# Density-matrix response of the $t_2$ orbitals of methane

## Problem

A one-electron model of CH₄ has six orthonormal $t_2$ orbitals: the carbon $2p$ orbitals $\phi_i$ ($i=x,y,z$) and the combinations $\sigma_i=\tfrac12\sum_k d_{ki}h_k$. Here $h_k$ is the hydrogen $1s$ orbital in the direction $\mathbf d_k=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ or $(-1,-1,1)$. The Hamiltonian $H_0$ consists of three identical blocks, one for each pair $(\phi_i,\sigma_i)$:

$$\begin{pmatrix}\varepsilon_C&t\\ t&\varepsilon_H\end{pmatrix}.$$

The assumed model parameters are $\varepsilon_C$ = −9 eV, $\varepsilon_H$ = −13 eV and $t$ = −5 eV. The model holds $N=3$ electrons per spin, with the density matrix per spin

$$P=f(H),\qquad f(e)=\frac{1}{1+\exp[(e-\mu)/\theta]},\qquad \theta=k_BT.$$

At $\theta=0$, $f$ is a unit step with $\mu$ inside the gap.

A perturbation raises the carbon orbital along one C–H bond by an energy $\lambda$:

$$H=H_0+\lambda V,\qquad V=|\phi_u\rangle\langle\phi_u|,\qquad \phi_u=(\phi_x+\phi_y+\phi_z)/\sqrt3 .$$

The basis is fixed, $H$ does not depend on $P$, and a dot denotes $d/d\lambda$ at $\lambda=0$.

1. Derive $\dot P$ at fixed $N$.
2. For $\theta=0$ and $\theta$ = 2 eV, find the derivatives of the spin-summed populations $n_\parallel$ of $\phi_u$, $n_\perp$ of one perpendicular $2p$ orbital, and $n_H$ of the three $\sigma_i$ together.
3. Lift the degeneracy by shifting both $x$ orbitals by $+\delta$ and both $z$ orbitals by $-\delta$, with $\delta$ = 1 meV. Compare the eigenvector derivatives with the element of $\dot P$ between the bonding $x$ and $y$ orbitals.

## Solution

### 1. The derivative formula

**Statement.** In any orthonormal eigenbasis of $H_0$, with eigenvalues $e_p$, occupations $f_p=f(e_p)$ and slopes $f'_p=f'(e_p)$,

$$\dot P_{pq}=f[e_p,e_q]\,V_{pq}-\delta_{pq}f'_p\,\dot\mu, \tag{1}$$

where the divided difference is

$$f[e_p,e_q]=\begin{cases}\dfrac{f_p-f_q}{e_p-e_q},&e_p\ne e_q,\\ f'_p,&e_p=e_q.\end{cases}$$

For $\theta>0$ the Fermi level shifts at the rate

$$\dot\mu=\frac{\sum_p f'_pV_{pp}}{\sum_p f'_p}. \tag{2}$$

For $\theta=0$ with a gap, every $f'_p$ vanishes and the $\dot\mu$ term drops out.

**Proof.** Surround each distinct eigenvalue by a small counterclockwise circle on and inside which $f$ is analytic. At $\theta=0$, take $f$ as the constant 1 or 0 on each disc. For small $\lambda$,

$$P=\frac1{2\pi i}\oint f(z)\,G(z)\,dz,\qquad G=(z-H)^{-1}.$$

Differentiating $(z-H)G=1$ gives $\dot G=GVG$. At fixed $\mu$, therefore,

$$\dot P_{pq}=\frac{V_{pq}}{2\pi i}\oint\frac{f(z)\,dz}{(z-e_p)(z-e_q)}.$$

For $e_p\ne e_q$ the two simple poles give $(f_p-f_q)/(e_p-e_q)$. For $e_p=e_q$ the double pole gives $f'_p$. Since $\partial f/\partial\mu=-f'$, a moving Fermi level adds $-f'(H_0)\dot\mu$, which completes (1). The condition $\operatorname{Tr}\dot P=0$ then gives (2).

### 2. Population response

Define $\bar\varepsilon=(\varepsilon_C+\varepsilon_H)/2$, $\Delta=(\varepsilon_C-\varepsilon_H)/2$ and $R=\sqrt{\Delta^2+t^2}$ = 5.39 eV. The threefold bonding and antibonding levels are

$e_b=\bar\varepsilon-R$ = -16.39 eV and $e_a=\bar\varepsilon+R$ = -5.61 eV.

For $t<0$ their orbitals are $b_i=c\phi_i+s\sigma_i$ and $a_i=s\phi_i-c\sigma_i$, with $c,s>0$ and

$c^2=\tfrac12(1-\Delta/R)$ = 0.314, $s^2=\tfrac12(1+\Delta/R)$ = 0.686.

For all $i,j$ the perturbation has the elements

$$V_{b_ib_j}=\frac{c^2}{3},\qquad V_{b_ia_j}=\frac{cs}{3},\qquad V_{a_ia_j}=\frac{s^2}{3}.$$

The spectrum is symmetric about $\bar\varepsilon$ and half filled, so $\mu=\bar\varepsilon$. Both levels then have the same slope $g$, and one divided difference $D$ connects them:

$$g=-\frac{1}{4\theta\cosh^2(R/2\theta)},\qquad D=f[e_b,e_a]=-\frac{\tanh(R/2\theta)}{2R}.$$

For $\theta>0$, equation (2) gives $\dot\mu=\operatorname{Tr}V/6=1/6$. Transforming (1) back with $\phi_i=cb_i+sa_i$ and $\sigma_i=sb_i-ca_i$ yields

$$\langle\phi_i|\dot P|\phi_j\rangle=\tfrac13\left[(c^4+s^4)g+2c^2s^2D\right]-g\dot\mu\,\delta_{ij},$$

$$\langle\sigma_i|\dot P|\sigma_j\rangle=\tfrac23c^2s^2(g-D)-g\dot\mu\,\delta_{ij}.$$

Projecting on the required orbitals and doubling for spin,

$$\dot n_\parallel=2(c^4+s^4)g+4c^2s^2D-2g\dot\mu,$$

$$\dot n_\perp=-2g\dot\mu,\qquad \dot n_H=4c^2s^2(g-D)-6g\dot\mu .$$

At $\theta=0$, where $g=0$ and $D=-1/2R$, these reduce to $\dot n_\parallel=-\dot n_H=-t^2/2R^3$ and $\dot n_\perp=0$. The model's values are:

| Quantity (eV⁻¹) | $\theta=0$ | $\theta$ = 2 eV |
|---|---|---|
| $g$ | 0 | −0.0297 |
| $D$ | −0.0928 | −0.0811 |
| $\dot n_\parallel$ | −0.0800 | −0.0938 |
| $\dot n_\perp$ | 0 | 0.00990 |
| $\dot n_H$ | 0.0800 | 0.0740 |

The total is conserved, since $\dot n_\parallel+2\dot n_\perp+\dot n_H=2g(1-6\dot\mu)=0$. At $\theta$ = 2 eV the perpendicular orbitals, on which $V$ does not act, gain electrons through the Fermi-level shift. With $\mu$ held fixed, the electron count would instead change at the rate $2g$ = −0.0594 eV⁻¹.

The plot below shows the three population derivatives against $\theta$ at fixed $N$, for $\varepsilon_C$ = −9 eV, $\varepsilon_H$ = −13 eV and $t$ = −5 eV. For $\theta\ll R$ they keep their $\theta=0$ values, and electrons move only from $\phi_u$ to the hydrogens. As $\theta$ rises, the perpendicular orbitals take up a share as well, and for $\theta$ above $R$ all three responses decrease in magnitude, with $\dot n_\parallel+2\dot n_\perp+\dot n_H=0$ throughout.

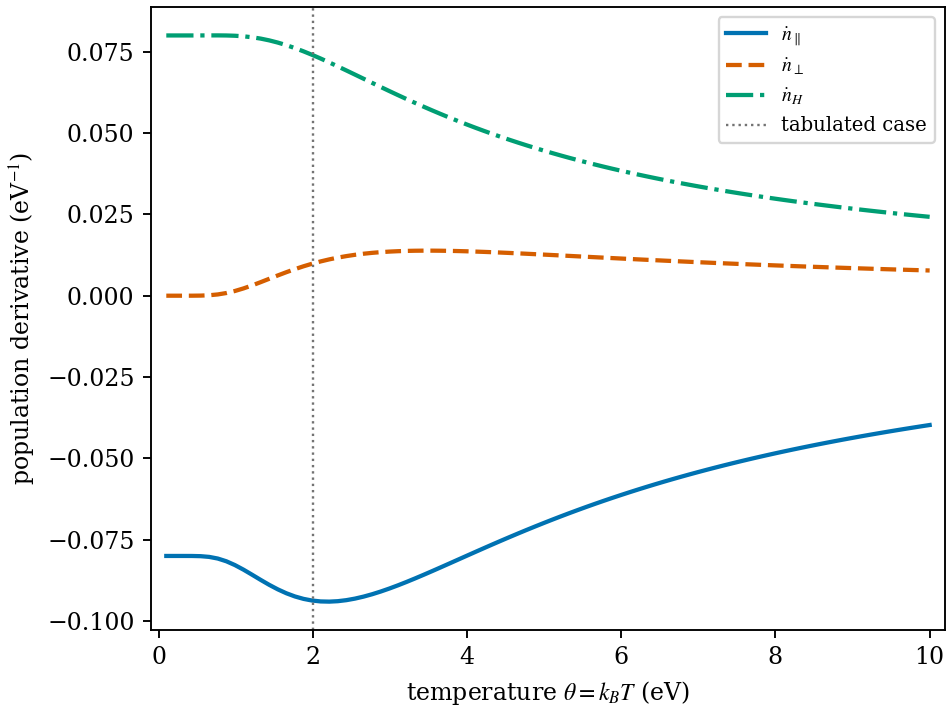

### 3. Cancellation of the poles

The shifts $\pm\delta$ leave the eigenvectors and $\mu=\bar\varepsilon$ unchanged and make the spectrum nondegenerate. Differentiating $H|q\rangle=e_q|q\rangle$ and projecting on $\langle p|$, with $p\ne q$, gives

$$\langle p|\dot q\rangle=\frac{V_{pq}}{e_q-e_p}.$$

Thus $\langle b_x|\dot b_y\rangle=-c^2/3\delta$ = −105 eV⁻¹, which diverges as $\delta\to0$. In the derivative of $P=\sum_pf_p|p\rangle\langle p|$, this term is paired with the opposite rotation of $b_x$:

$$\dot P_{b_xb_y}=f_{b_x}\langle\dot b_x|b_y\rangle+f_{b_y}\langle b_x|\dot b_y\rangle=\frac{c^2}{3\delta}\left[f(e_b+\delta)-f(e_b)\right].$$

At $\theta=0$ both occupations equal 1 and the two terms cancel: a rotation within an equally occupied subspace leaves $P$ unchanged.

At $\theta$ = 2 eV the terms are 98.12150 eV⁻¹ and -98.12461 eV⁻¹, with the sum −0.003112 eV⁻¹. As $\delta\to0$ the sum tends to $c^2g/3$ = −0.003111 eV⁻¹, the value that (1) gives for the degenerate $t_2$ level.